\section*{Question}

A HgCdTe array on a silicon readout has its cutoff at 10 $\mu$m and views a 300 K scene. With shot noise from a background photon flux density $\Phi$ alone, a photodiode pixel should have $D^*=(\lambda/hc)\sqrt{\eta/2\Phi}$, and a photoconductor with equal generation and recombination noise should be lower by $\sqrt2$. Where do these forms come from, how do they scale, and at what dark current, gain, integration time or cutoff does the scaling change?

\section*{Answer}

\textbf{Both results from one noise formula.} Let $P$ be the rms signal power at wavelength $\lambda$, $A$ the pixel area and $B$ the bandwidth. Noise densities are one-sided, and $D^*=\sqrt{AB}/P$ at the power $P$ for which the signal-to-noise ratio is 1. The signal is weak beside the background, whose detected photons form a Poisson process of rate $\eta\Phi A$. The quantum efficiency $\eta$ is constant up to the cutoff and zero beyond it.

Suppose each detected photon delivers a charge $Q$ with mean $qg$ and relative variance $v$. For independent Poisson pulses, Carson's theorem gives the low-frequency current noise density
\begin{equation}
S=2\eta\Phi A\langle Q^2\rangle=2\eta\Phi A\,q^2g^2(1+v).
\end{equation}
The signal current is $\eta qg\lambda P/hc$. Setting it equal to $\sqrt{SB}$ gives
\begin{equation}
D^*=\frac{\lambda}{hc}\sqrt{\frac{\eta}{2\Phi(1+v)}} .
\end{equation}
A photodiode without avalanche gain collects one charge per detected photon, so $g=1$, $v=0$ and
\begin{equation}
D^*_{\rm PV}=\frac{\lambda}{hc}\sqrt{\frac{\eta}{2\Phi}} .
\end{equation}
In a photoconductor the charge is proportional to the carrier's lifetime. For exponentially distributed lifetimes, with $u$ the lifetime divided by its mean, $\langle u^2\rangle=\int_0^\infty u^2e^{-u}\,du=2$. Hence $v=1$: random generation and random recombination contribute equally, and
\begin{equation}
D^*_{\rm PC}=\frac{\lambda}{2hc}\sqrt{\frac{\eta}{\Phi}}=\frac{D^*_{\rm PV}}{\sqrt2}.
\end{equation}

\textbf{Dimensional analysis.} $D^*$ has the dimension length $\times$ time$^{1/2}$ / energy. In the formula above, $q$, $g$, $A$ and $B$ have cancelled. What remains is the photon energy $hc/\lambda$, the flux density $\Phi$ (1/(area $\times$ time)) and pure numbers. The one product with the right dimension is $(\lambda/hc)\,\Phi^{-1/2}$. Dimensions leave the factor $\sqrt{\eta/2(1+v)}$ open; the noise calculation fixes it. Below the cutoff, $D^*$ is proportional to $\lambda$ at fixed $\Phi$.

\textbf{One crossover function for added noise.} If another independent white noise has $y$ times the original noise power, $D^*$ is multiplied by
\begin{equation}
f(y)=\frac1{\sqrt{1+y}}=
\begin{cases}
1-\dfrac y2+\dots, & y\ll1,\\
\dfrac1{\sqrt y}\left(1-\dfrac1{2y}+\dots\right), & y\gg1 .
\end{cases}
\end{equation}
The two leading power laws meet at $y=1$, where $f=1/\sqrt2$. With $y=v$, the exponential-lifetime photoconductor sits at this crossover. Three further cases follow, each added separately.

\begin{itemize}
\item \emph{Dark current in a reverse-biased photodiode.} Dark carriers arrive as independent unit charges with current density $J_d$, so $y=J_d/(q\eta\Phi)$. For small $\Phi$, $D^*$ levels off at $(\lambda\eta/hc)\sqrt{q/2J_d}$. In terms of quantum efficiency, the crossover is $\eta_0=J_d/(q\Phi)$: $D^*\propto\eta$ below it and $D^*\propto\sqrt\eta$ above it.
\item \emph{Photoconductive gain.} A resistance $R$ at temperature $T_d$, held fixed as $g$ varies, adds Johnson noise $4k_BT_d/R$. Then $y=(g_0/g)^2$ with
\begin{equation}
g_0=\sqrt{\frac{k_BT_d}{Rq^2\eta\Phi A}} .
\end{equation}
For $g\ll g_0$, $D^*\propto g$; for $g\gg g_0$ the gain cancels.
\item \emph{Integration time of a photodiode pixel.} A constant signal is integrated for a time $t$, with $B=1/2t$, and each readout adds $\sigma$ rms electrons. The count variance is $\eta\Phi At+\sigma^2$, so $y=t_0/t$ with $t_0=\sigma^2/(\eta\Phi A)$. For $t\ll t_0$, $D^*\propto\sqrt t$.
\end{itemize}

\textbf{Scene, optics and cutoff.} Let a blackbody scene at temperature $T$ fill a cone of half-angle $\theta$, with lossless optics and no radiation from outside the cone. The projected solid angle is $\pi\sin^2\theta$. Integrating Planck's photon radiance up to $\lambda_c$ gives
\begin{equation}
\Phi=\sin^2\theta\,\frac{2\pi}{c^2}\left(\frac{k_BT}{h}\right)^3J(x_c),\qquad
x_c=\frac{hc}{\lambda_ck_BT},
\end{equation}
\begin{equation}
J(x)=\int_x^\infty\frac{s^2\,ds}{e^s-1}
=\sum_{n=1}^\infty e^{-nx}\left(\frac{x^2}{n}+\frac{2x}{n^2}+\frac2{n^3}\right).
\end{equation}
For an aplanatic lens and a distant scene, $\sin\theta=1/2N$ at f-number $N$. Background-limited $D^*$ therefore grows in proportion to $N$ until dark current takes over.

For $x_c\gg1$ the $n=1$ term leads, and the $n=2$ term raises $\Phi$ by the fraction
\begin{equation}
\delta=e^{-x_c}\,\frac{x_c^2/2+x_c/2+1/4}{x_c^2+2x_c+2},
\end{equation}
which lowers $D^*$ by $\delta/2$ to first order. For $x_c\ll1$, expanding the integrand gives
\begin{equation}
J=2\zeta(3)-\frac{x_c^2}{2}+\frac{x_c^3}{6}+\dots
\end{equation}
The flux then saturates as the cutoff moves out, and $D^*(\lambda_c)\propto\lambda_c\,[1+x_c^2/8\zeta(3)+\dots]$.

Between these regimes lies a minimum. At fixed $T$, $\theta$ and $\eta$, $D^*(\lambda_c)\propto[x_c^2J(x_c)]^{-1/2}$, and
\begin{equation}
\frac{d(x^2J)}{dx}=xK,\qquad K=2J-\frac{x^3}{e^x-1},
\end{equation}
\begin{equation}
K'=\frac{x^2}{e^x-1}\left(\frac{x}{1-e^{-x}}-5\right).
\end{equation}
The first term in the bracket rises steadily from 1 without bound. So $K$ starts at $4\zeta(3)>0$, falls below zero, and then rises towards zero from below. It has a single positive root, $x_*=$ 3.434, which marks the minimum of $D^*(\lambda_c)$.

Scene temperature acts through
\begin{equation}
p=\frac{d\ln\Phi}{d\ln T}=3+\frac{x_c^3}{(e^{x_c}-1)J(x_c)},\qquad
\frac{d\ln D^*}{d\ln T}=-\frac p2 .
\end{equation}
A cold scene ($x_c\gg1$) has $p=x_c+1+2/x_c+\dots$; a hot one ($x_c\ll1$) has $p=3+x_c^2/2\zeta(3)+\dots$. At $x_c=x_*$, $p=5$, a convenient marker between the two.

\textbf{Numbers for the array.} The model assumes $\eta=$ 0.7, $N=$ 2, a pixel side of 30 $\mu$m, $J_d=$ 10⁻⁴ A/cm$^2$, $\sigma=$ 500 electrons, and for the photoconductor $R=$ 1000 $\Omega$ and $T_d=$ 80 K. The results belong to this model. $D^*$ is taken at $\lambda=\lambda_c$, approached from below.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
$x_c$ & 4.80 \\
$\Phi$ & 3.06 × 10¹⁶ cm$^{-2}$ s$^{-1}$ \\
$D^*_{\rm PV}$, background alone & 1.70 × 10¹¹ cm Hz$^{1/2}$/W \\
$D^*_{\rm PC}$, background alone & 1.20 × 10¹¹ cm Hz$^{1/2}$/W \\
$D^*_{\rm PV}$ with dark current & 1.68 × 10¹¹ cm Hz$^{1/2}$/W \\
Crossover $J_d=q\eta\Phi$ & 0.00343 A/cm$^2$ \\
Crossover $\eta_0$ & 0.0204 \\
Crossover f-number for dark current & 11.7 \\
Crossover gain $g_0$ & 14.9 \\
Crossover time $t_0$ & 1.30 $\mu$s \\
Cutoff of minimum $D^*$ & 14.0 $\mu$m \\
\hline
\end{tabular}
\end{center}

The assumed dark current is below its crossover, so the photodiode is background-limited. Its cutoff lies on the short-wave side of the minimum: a longer cutoff first lowers $D^*(\lambda_c)$, down to 1.55 × 10¹¹ cm Hz$^{1/2}$/W, and then raises it. The correction $\delta$ is 0.34 \%, so the $n=1$ term carries nearly all the flux. With $p=$ 6.20, each kelvin of scene warming lowers the background-limited $D^*$ by 1.0 \% to first order.

A photodiode limited by background alone is compared with the same photodiode with dark current and with a background-limited photoconductor, as the cutoff varies at fixed $T=$ 300 K, $\eta=$ 0.7, $N=$ 2 and $J_d=$ 10⁻⁴ A/cm$^2$. The two background-limited curves differ by the factor $\sqrt2$ throughout and share their minimum at 14.0 $\mu$m. Dark current lowers $D^*$ visibly only at short cutoffs, where the background flux is small.

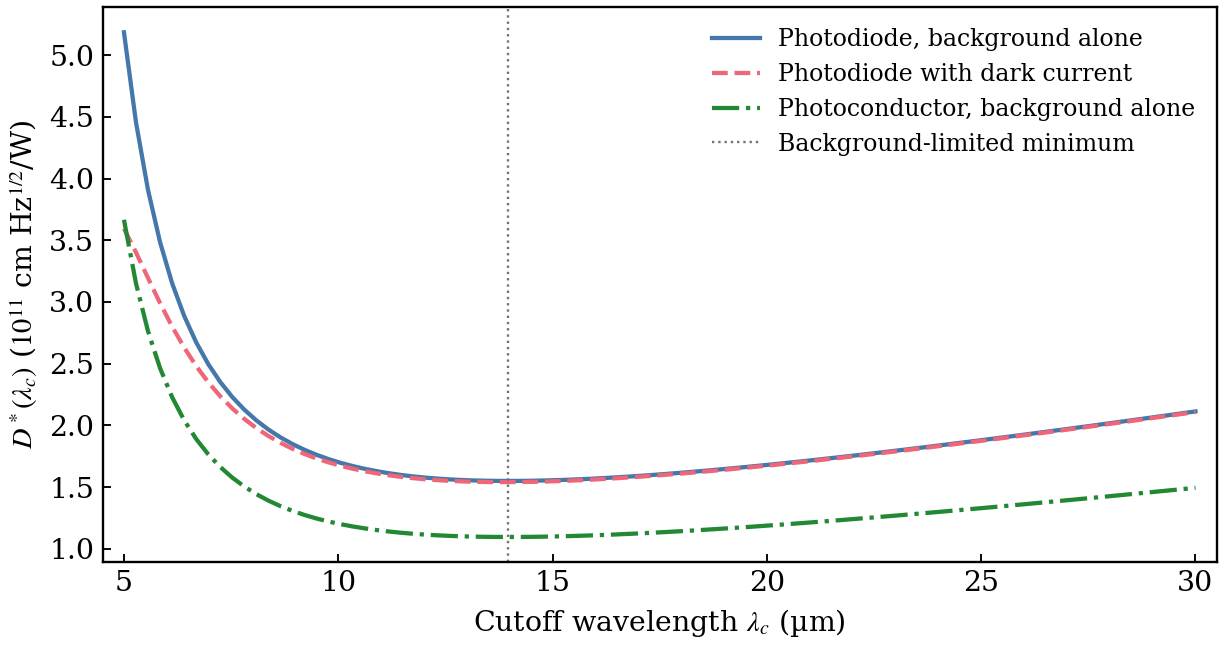

